\section*{Rotational Raman strengths of an asymmetric top}

\subsection*{Premises and claim}

\textbf{Student.} The eigenvectors of an asymmetric top change with its rotational constants, and the line strengths change with them. How can the strengths from every level add up to one number that does not contain those constants?

\textbf{Lecturer.} We shall derive that twice from one set of premises. Take a free rigid rotor in a nondegenerate electronic and vibrational state, with nuclear spins as spectators. Its principal axes of inertia are $(x,y,z)=(b,c,a)$. With angular momentum in units of $\hbar$ and energies as wavenumbers,
\begin{equation}
H=AJ_z^2+BJ_x^2+CJ_y^2,\qquad A>B>C.
\end{equation}
Assume non-resonant scattering in Placzek's sense: the amplitude is a matrix element of a real symmetric polarizability $\alpha$, fixed in the molecule and the same for all rotational levels. Assume also that $\alpha$ is diagonal in $x,y,z$. A $C_{2v}$ molecule meets this premise, since its two mirror planes remove the off-diagonal elements of both $\alpha$ and the inertia tensor.

The rotation $R=R_z(\phi)R_y(\theta)R_z(\chi)$ turns body components into laboratory components, and integrals use $dR=\sin\theta\,d\phi\,d\theta\,d\chi/8\pi^2$. The isotropic part of $\alpha$ is independent of $R$, so it connects no two different states. The traceless remainder is
\begin{equation}\label{eq:beta}
\beta=\sqrt{\tfrac23}\,(uT_0+vT_2),\qquad
T_0=\frac{\mathrm{diag}(-1,-1,2)}{\sqrt6},\qquad
T_2=\frac{\mathrm{diag}(1,-1,0)}{\sqrt2},
\end{equation}
where $T_0$ and $T_2$ are orthonormal under the trace product and
\begin{equation}
u=\alpha_{zz}-\tfrac12(\alpha_{xx}+\alpha_{yy}),\qquad
v=\tfrac{\sqrt3}{2}(\alpha_{xx}-\alpha_{yy}).
\end{equation}

\textbf{Student.} The value of a sum depends on how you normalise its terms. What is a strength?

\textbf{Lecturer.} Let the initial level $i$ have angular momentum $J$ and the final level $f$ have $J'$. Average over the initial projection $M$, and sum over the final projection $M'$ and the laboratory indices $\mu,\nu$:
\begin{equation}\label{eq:def}
S_{if}=\frac{3}{2(2J+1)}\sum_{M,M'}\sum_{\mu,\nu}
\left|\langle fM'|(R\beta R^T)_{\mu\nu}|iM\rangle\right|^2 .
\end{equation}
Populations and frequency factors stay outside $S_{if}$. Levels are labelled $J_{K_aK_c}$, where $K_a$ and $K_c$ are the magnitudes of the projections on $a$ and $c$ in the prolate and oblate limits. The rotations $V_a$ and $V_c$ by $\pi$ about these body axes commute with $H$ for all $A,B,C$, so their eigenvalues carry over from the limits:
\begin{equation}\label{eq:par}
\psi(RV_a)=(-1)^{K_a}\psi(R),\qquad \psi(RV_c)=(-1)^{K_c}\psi(R).
\end{equation}
I claim that $u$ and $v$ interfere within a line, that $S_{if}$ vanishes unless the parities of $K_a$ and $K_c$ are both conserved, and that
\begin{equation}\label{eq:sum}
\sum_f S_{if}=g^2=u^2+v^2
=\left[\alpha_{zz}-\tfrac12(\alpha_{xx}+\alpha_{yy})\right]^2
+\tfrac34(\alpha_{xx}-\alpha_{yy})^2 .
\end{equation}
The sum runs over all final levels: higher ones, lower ones and $f=i$.

\subsection*{First derivation: coupling of angular momenta}

\textbf{Lecturer.} Use Wigner functions $D^J_{MK}=e^{-iM\phi}d^J_{MK}(\theta)e^{-iK\chi}$ with Condon--Shortley phases, and expand
\begin{equation}\label{eq:psi}
\psi_{iM}(R)=\sum_K c_K\,\langle R|JKM\rangle,\qquad
\langle R|JKM\rangle=\sqrt{2J+1}\,D^{J*}_{MK}(R).
\end{equation}
With $N=J(J+1)$, the nonzero elements of $H$ are
\begin{equation}\label{eq:H}
\begin{aligned}
H_{KK}&=\tfrac12(B+C)(N-K^2)+AK^2,\\
H_{K+2,K}=H_{K,K+2}&=\tfrac14(B-C)\sqrt{[N-K(K+1)][N-(K+1)(K+2)]}.
\end{aligned}
\end{equation}
This matrix is real and symmetric, so its eigenvectors $c$ can be taken real and orthonormal. The rotation $V_a$ multiplies a basis state by $(-1)^K$, while $V_c$ replaces $K$ by $-K$ with a factor $(-1)^{J-K}$. Equation~\eqref{eq:par} then requires
\begin{equation}\label{eq:c}
c_K=0\ \text{ for odd } K-K_a,\qquad c_{-K}=(-1)^{J+K+K_c}c_K .
\end{equation}

The spherical components of $\beta$ in the body frame are $\beta_0=(2\beta_{zz}-\beta_{xx}-\beta_{yy})/\sqrt6$, $\beta_{\pm1}=\mp(\beta_{xz}\pm i\beta_{yz})$ and $\beta_{\pm2}=(\beta_{xx}-\beta_{yy})/2\pm i\beta_{xy}$. Their squared moduli add up to $\mathrm{Tr}\,\beta^2$. Absorbing the factor $3/2$ of \eqref{eq:def} by writing $g_q=\sqrt{3/2}\,\beta_q$, we have
\begin{equation}
g_0=u,\qquad g_{\pm1}=0,\qquad g_{\pm2}=v/\sqrt2,\qquad
g^{\mathrm{lab}}_p=\sum_q D^{2*}_{pq}(R)\,g_q .
\end{equation}

\textbf{Student.} Then I would square each component and add: one intensity from $q=0$, another from $q=\pm2$. Where is the interference?

\textbf{Lecturer.} The sum of squares runs over the laboratory index $p$. The body index $q$ is summed inside the matrix element, before squaring. The integral of three Wigner functions gives two Clebsch--Gordan coefficients:
\begin{equation}
\langle J'K'M'|D^{2*}_{pq}|JKM\rangle
=\sqrt{\frac{2J+1}{2J'+1}}\,
\langle JM;2p|J'M'\rangle\langle JK;2q|J'K'\rangle .
\end{equation}
The first coefficient is common to all $K$, $K'$ and $q$. Its square, summed over $M$ and $M'$, is $(2J'+1)/5$ for each of the five values of $p$. All the degeneracy factors in \eqref{eq:def} therefore cancel. With $c'$ the eigenvector of the final level,
\begin{equation}\label{eq:S}
S_{if}=\Big[\sum_{K,q}c'_{K+q}\,c_K\,g_q\,\langle JK;2q|J',K+q\rangle\Big]^2=(uX+vY)^2,
\end{equation}
where
\begin{equation}
\begin{aligned}
X&=\sum_K c'_Kc_K\langle JK;20|J'K\rangle,\\
Y&=\frac1{\sqrt2}\sum_K\sum_{q=\pm2}c'_{K+q}c_K\langle JK;2q|J',K+q\rangle .
\end{aligned}
\end{equation}
The coupling coefficients impose $|J-2|\le J'\le J+2$. If each eigenvector contained a single $K$, then $X$ would need $K'=K$ and $Y$ would need $K'=K\pm2$, so their product would vanish. Mixing of $K$ lets both reach the same final level, and the strength acquires the cross term $2uvXY$.

\textbf{Student.} I accept the rule for $K_a$: since $q$ is even, $K$ and $K'$ have the same parity. But $K_c$ appears nowhere in \eqref{eq:S}.

\textbf{Lecturer.} It sits in the signs of the eigenvectors. Rename the summation indices $K\to-K$ and $q\to-q$, which leaves the amplitude unchanged. By \eqref{eq:c}, with $K+K'$ even, the product $c'c$ gains the factor $(-1)^{J+J'+K_c+K_c'}$. Reversing all projections multiplies the coupling coefficient by $(-1)^{J+2-J'}$. The amplitude thus equals $(-1)^{K_c+K_c'}$ times itself, and it vanishes when $K_c$ changes parity.

\textbf{Student.} Now your cross term threatens the sum rule, because $g^2$ contains no product $uv$.

\textbf{Lecturer.} Sum in two stages. Define
\begin{equation}
\Phi_{J'K'}=\sum_{K,q}c_K\,g_q\,\langle JK;2q|J'K'\rangle,
\end{equation}
so that $S_{if}=(\sum_{K'}c'_{K'}\Phi_{J'K'})^2$. At fixed $J'$ the $2J'+1$ eigenvectors form a complete orthonormal set, so their strengths add up to $\sum_{K'}\Phi_{J'K'}^2$. The Clebsch--Gordan coefficients form an orthogonal matrix from the pairs $(K,q)$ to the pairs $(J',K')$, and this matrix preserves the length of the vector with components $c_Kg_q$. Hence
\begin{equation}
\sum_fS_{if}=\sum_{J',K'}\Phi_{J'K'}^2=\sum_Kc_K^2\sum_qg_q^2=u^2+v^2,
\end{equation}
which is \eqref{eq:sum}.

\textbf{Student.} Show me lines in which the cross term is present and then cancels.

\textbf{Lecturer.} Start from $0_{00}$. The final levels need $J'=2$ with both labels even, which leaves $2_{02}$ and $2_{20}$. In the basis $|K=0\rangle$, $(|2\rangle+|{-2}\rangle)/\sqrt2$, equation~\eqref{eq:H} gives, with $\Delta=(A-B)+(A-C)$, the block
\begin{equation}\label{eq:block}
\begin{pmatrix}3(B+C)&\sqrt3(B-C)\\ \sqrt3(B-C)&3(B+C)+2\Delta\end{pmatrix},\qquad
\tan2\eta=-\frac{\sqrt3\,(B-C)}{\Delta}.
\end{equation}
With $|\eta|<\pi/4$, the lower level $2_{02}$ has the eigenvector $(\cos\eta,\sin\eta)$ and the upper level $2_{20}$ has $(-\sin\eta,\cos\eta)$. Since $\langle00;2q|2q\rangle=1$,
\begin{equation}\label{eq:pair}
S(0_{00}\to2_{02})=(u\cos\eta+v\sin\eta)^2,\qquad
S(0_{00}\to2_{20})=(v\cos\eta-u\sin\eta)^2 .
\end{equation}
The cross terms are $\pm uv\sin2\eta$: what one line gains, the other loses.

\subsection*{Second derivation: an integral over relative orientation}

\textbf{Student.} The sign of that cross term passed through several phase conventions. Can you reach the result with Cartesian tensors and no coupling coefficients?

\textbf{Lecturer.} Return to \eqref{eq:def} and write each squared matrix element as a double integral over orientations $R$ and $R'$. The wavefunctions of a level then enter through the kernel of its projector,
\begin{equation}
\sum_M\psi_{iM}(R)\,\psi^*_{iM}(R')=(2J+1)F_i(Q),\qquad Q=R^TR'.
\end{equation}
Any phase attached to a wavefunction cancels here. A common laboratory rotation of $R$ and $R'$ mixes the $2J+1$ functions unitarily and leaves the sum unchanged, which is why it is a function of the relative rotation $Q$. Setting $R'=R$ and integrating gives $F_i(\mathbf1)=1$. For a level written as in \eqref{eq:psi}, the group law of the Wigner functions gives $F_i=\sum_{K,L}c_Kc_LD^J_{KL}(Q)$.

The polarizability enters through the sum over $\mu$ and $\nu$, which is a trace:
\begin{equation}
\tfrac32\,\mathrm{Tr}\,(R\beta R^TR'\beta R'^T)
=\tfrac32\,\mathrm{Tr}\,(\beta Q\beta Q^T)\equiv W(Q).
\end{equation}
Change variables from $R'$ to $Q$. The measure is invariant and the remaining integral over $R$ equals one, so
\begin{equation}\label{eq:int}
S_{if}=(2J'+1)\int dQ\,F_f^*(Q)\,F_i(Q)\,W(Q).
\end{equation}
Let $\phi,\theta,\chi$ now be the Euler angles of $Q$. Inserting \eqref{eq:beta} and multiplying the $3\times3$ matrices gives
\begin{equation}\label{eq:W}
\begin{aligned}
W&=u^2w_0+uv\,w_1+v^2w_2,\\
w_0&=\tfrac12(3\cos^2\theta-1),\\
w_1&=\tfrac{\sqrt3}{2}\sin^2\theta\,(\cos2\phi+\cos2\chi),\\
w_2&=\tfrac12(1+\cos^2\theta)\cos2\phi\cos2\chi-\cos\theta\sin2\phi\sin2\chi .
\end{aligned}
\end{equation}
Equations \eqref{eq:int} and \eqref{eq:W} give the strength of any line, and the integral containing $w_1$ is its interference term.

\textbf{Student.} You had index sums to prove the parity rules before. What makes this integral vanish?

\textbf{Lecturer.} Substitute $Q\to QV$, with $V$ either $V_a$ or $V_c$. Both $V$ and $\beta$ are diagonal, so $V\beta V^T=\beta$ and $W$ is unchanged. By \eqref{eq:par}, each kernel is multiplied by the parity of its level. The measure is again invariant, so
\begin{equation}
S_{if}=(-1)^{K_a+K_a'}S_{if},\qquad S_{if}=(-1)^{K_c+K_c'}S_{if}.
\end{equation}
A change of either parity forces $S_{if}=0$.

For the sum rule, use the completeness of the eigenfunctions of $H$. Their projectors add up to the identity, which reads $\sum_f(2J'+1)F_f(Q)=\delta(Q)$, with the delta function centred on $Q=\mathbf1$. Summing \eqref{eq:int} gives
\begin{equation}\label{eq:closure}
\sum_fS_{if}=F_i(\mathbf1)\,W(\mathbf1)=\tfrac32\,\mathrm{Tr}\,\beta^2=u^2+v^2 .
\end{equation}
The rotational constants have dropped out because $F_i(\mathbf1)=1$ for every level. The interference has dropped out because $w_1$ vanishes at $\theta=0$.

\textbf{Student.} That confirms the total, which is blind to the sign I asked about. Recover \eqref{eq:pair} without borrowing the eigenvectors of the first route.

\textbf{Lecturer.} For a real symmetric traceless body tensor $T$ with $\mathrm{Tr}\,T^2=1$, the five independent components of $RTR^T$ form a $J=2$ multiplet. Normalised by Schur's orthogonality theorem, they have the kernel $F=\mathrm{Tr}\,(TQTQ^T)$. For both parities to be even, $T$ must commute with $V_a$ and $V_c$, so it is diagonal: $T=T_0\cos\eta+T_2\sin\eta$, with $\eta$ still to be found.

The derivative of $T$ under rotation about $z$ has the squared norm $2(T_{xx}-T_{yy})^2$, and this is $\langle J_z^2\rangle$. The other axes follow cyclically, so
\begin{equation}
\begin{aligned}
\langle H\rangle&=2\left[A(T_{xx}-T_{yy})^2+B(T_{yy}-T_{zz})^2+C(T_{zz}-T_{xx})^2\right]\\
&=3(B+C)+2\Delta\sin^2\eta+\sqrt3(B-C)\sin2\eta .
\end{aligned}
\end{equation}
Its minimum lies at the angle $\eta$ of \eqref{eq:block}, and its maximum at $\eta+\pi/2$.

The kernel of this level is \eqref{eq:W} with $(u,v)$ replaced by $(\cos\eta,\sin\eta)$, and the kernel of $0_{00}$ is one. The functions $w_0,w_1,w_2$ are mutually orthogonal through their dependence on $\phi$ and $\chi$, and their mean squares are $1/5$, $2/5$ and $1/5$. Equation~\eqref{eq:int} becomes
\begin{equation}
S(0_{00}\to2_{02})=5\left[\tfrac15u^2\cos^2\eta+\tfrac25uv\cos\eta\sin\eta+\tfrac15v^2\sin^2\eta\right].
\end{equation}
This is the first square in \eqref{eq:pair}, sign included, and $\eta\to\eta+\pi/2$ gives the second.

\subsection*{A model molecule}

\textbf{Student.} So if I add the strengths of all the shifted lines from one level, I get $g^2$?

\textbf{Lecturer.} You get $g^2-S_{ii}$, because completeness includes the initial level. Take $1_{01}$, for which $c_0=1$ and the energy is $B+C$. The selection rules allow $1_{01}$, $2_{21}$, $3_{03}$ and $3_{21}$. The level $2_{21}$ is $(|2\rangle-|{-2}\rangle)/\sqrt2$, with energy $3(B+C)+2\Delta$. The two $J'=3$ levels come from a block like \eqref{eq:block}, with diagonal elements $6(B+C)$ and $4(A+B+C)$ and off-diagonal element $\sqrt{15}(B-C)$. Their mixing angle obeys $\tan2\zeta=-\sqrt{15}(B-C)/\Delta$, with $|\zeta|<\pi/4$. The coefficients needed in \eqref{eq:S} are
\begin{equation}
\begin{aligned}
\langle10;20|10\rangle&=-\sqrt{2/5},&\langle10;22|22\rangle&=-\sqrt{2/3},\\
\langle10;20|30\rangle&=\sqrt{3/5},&\langle10;22|32\rangle&=\sqrt{1/3}.
\end{aligned}
\end{equation}

For numbers, take a model process-gas molecule of $C_{2v}$ symmetry. Assume $A=1.0$, $B=0.30$ and $C=0.25$~cm$^{-1}$, and assume the polarizability volumes $\alpha_{xx}=6.0$, $\alpha_{yy}=5.5$ and $\alpha_{zz}=7.0$~\AA$^3$ (SI polarizabilities divided by $4\pi\varepsilon_0$). The model has $u=1.25$~\AA$^3$, $v=0.433$~\AA$^3$, $\eta=-0.0298$~rad and $\zeta=-0.0664$~rad. With the shift defined as final minus initial energy, its lines are these:

\begin{center}
\begin{tabular}{llrr}
Line & Strength & Shift (cm$^{-1}$) & $S$ (\AA$^6$)\\ \hline
$0_{00}\to2_{02}$ & $(u\cos\eta+v\sin\eta)^2$ & 1.647 & 1.529\\
$0_{00}\to2_{20}$ & $(v\cos\eta-u\sin\eta)^2$ & 4.553 & 0.221\\ \hline
$1_{01}\to1_{01}$ & $2u^2/5$ & 0 & 0.625\\
$1_{01}\to2_{21}$ & $2v^2/3$ & 4.000 & 0.125\\
$1_{01}\to3_{03}$ & $(\sqrt{3/5}\,u\cos\zeta+\sqrt{1/3}\,v\sin\zeta)^2$ & 2.737 & 0.902\\
$1_{01}\to3_{21}$ & $(\sqrt{1/3}\,v\cos\zeta-\sqrt{3/5}\,u\sin\zeta)^2$ & 5.663 & 0.098
\end{tabular}
\end{center}

Each group adds up to $g^2=1.750$~\AA$^6$. From $1_{01}$, the unshifted term takes 35.7 percent of that total.

\textbf{Student.} With such a small angle $\eta$, can the interference matter?

\textbf{Lecturer.} The cross term is of first order in $\eta$. Exchange the values of $\alpha_{xx}$ and $\alpha_{yy}$ at fixed rotational constants. This reverses $v$ and leaves $g^2$ and all shifts unchanged, yet the strength of $0_{00}\to2_{20}$ falls from 0.221 to 0.156~\AA$^6$. The individual strengths thus carry the relative sign of $u$ and $v$, which their sum does not contain.

The two lines from $0_{00}$ trade strength in the figure, while their sum stays at $g^2=1.750$~\AA$^6$. Here $B$ runs from the prolate limit $B=C$ to the oblate limit $B=A$, with $A=1.0$ and $C=0.25$~cm$^{-1}$, $u=1.25$~\AA$^3$ and $v=\pm0.433$~\AA$^3$ held fixed. For each line the curves for the two signs of $v$ meet at $B=C$, where $\eta=0$, and move apart by twice the cross term as the mixing grows.

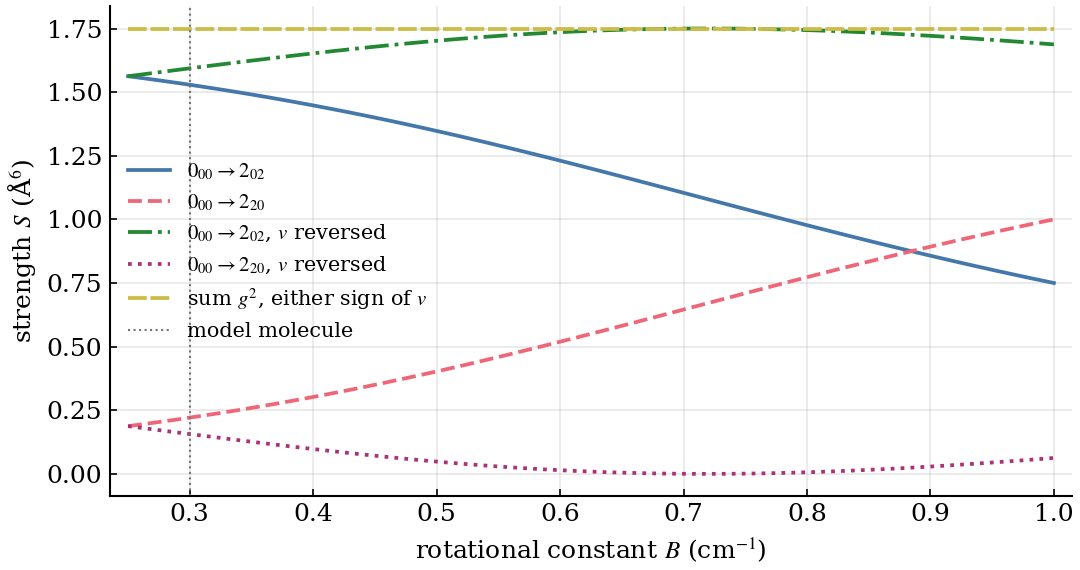

\subsection*{What each route assumes}

\textbf{Student.} The routes agree, but they share their physical premises. Which step uses which?

\textbf{Lecturer.} Both take a free rigid rotor, equal weights for the initial $M$ states, and one real symmetric tensor for all levels. The last premise lets the operator stand outside the sum over final levels, so that completeness can be applied.

The first route adds the expansion in symmetric-top states, with one phase convention shared by the Hamiltonian, the tensor and the coupling coefficients. Its parity rules use the absence of $q=\pm1$, the equality $g_2=g_{-2}$ and the symmetry \eqref{eq:c}. Its sum rule uses two orthogonal transformations. It displays each strength as a perfect square and gives the limits on $J'$ directly.

The second route uses the isotropy of space to reduce each projector to a function of $Q$, the invariance of the measure, and completeness on the rotation group. Its parity rules need $H$ and $\beta$ to commute with $V_a$ and $V_c$. Its sum rule uses no eigenvector; these enter when a single line is wanted.

\textbf{Student.} Then suppose the polarizability is not diagonal in the inertial axes. Do I lose everything?

\textbf{Lecturer.} Equation~\eqref{eq:int} did not use diagonality, and neither did the step from it to the trace in \eqref{eq:closure}. Evaluating that trace with the off-diagonal elements present gives
\begin{equation}
\sum_fS_{if}=u^2+v^2+3\left(\alpha_{xy}^2+\alpha_{xz}^2+\alpha_{yz}^2\right),
\end{equation}
again the same for every initial level. Each parity rule survives if its own rotation still commutes with $\beta$. With $\alpha_{xy}$ as the single off-diagonal element, $V_a$ commutes with $\beta$ and $V_c$ does not. The parity of $K_a$ is then conserved, while the $\alpha_{xy}$ term, being odd under $V_c$, connects levels of opposite $K_c$ parity.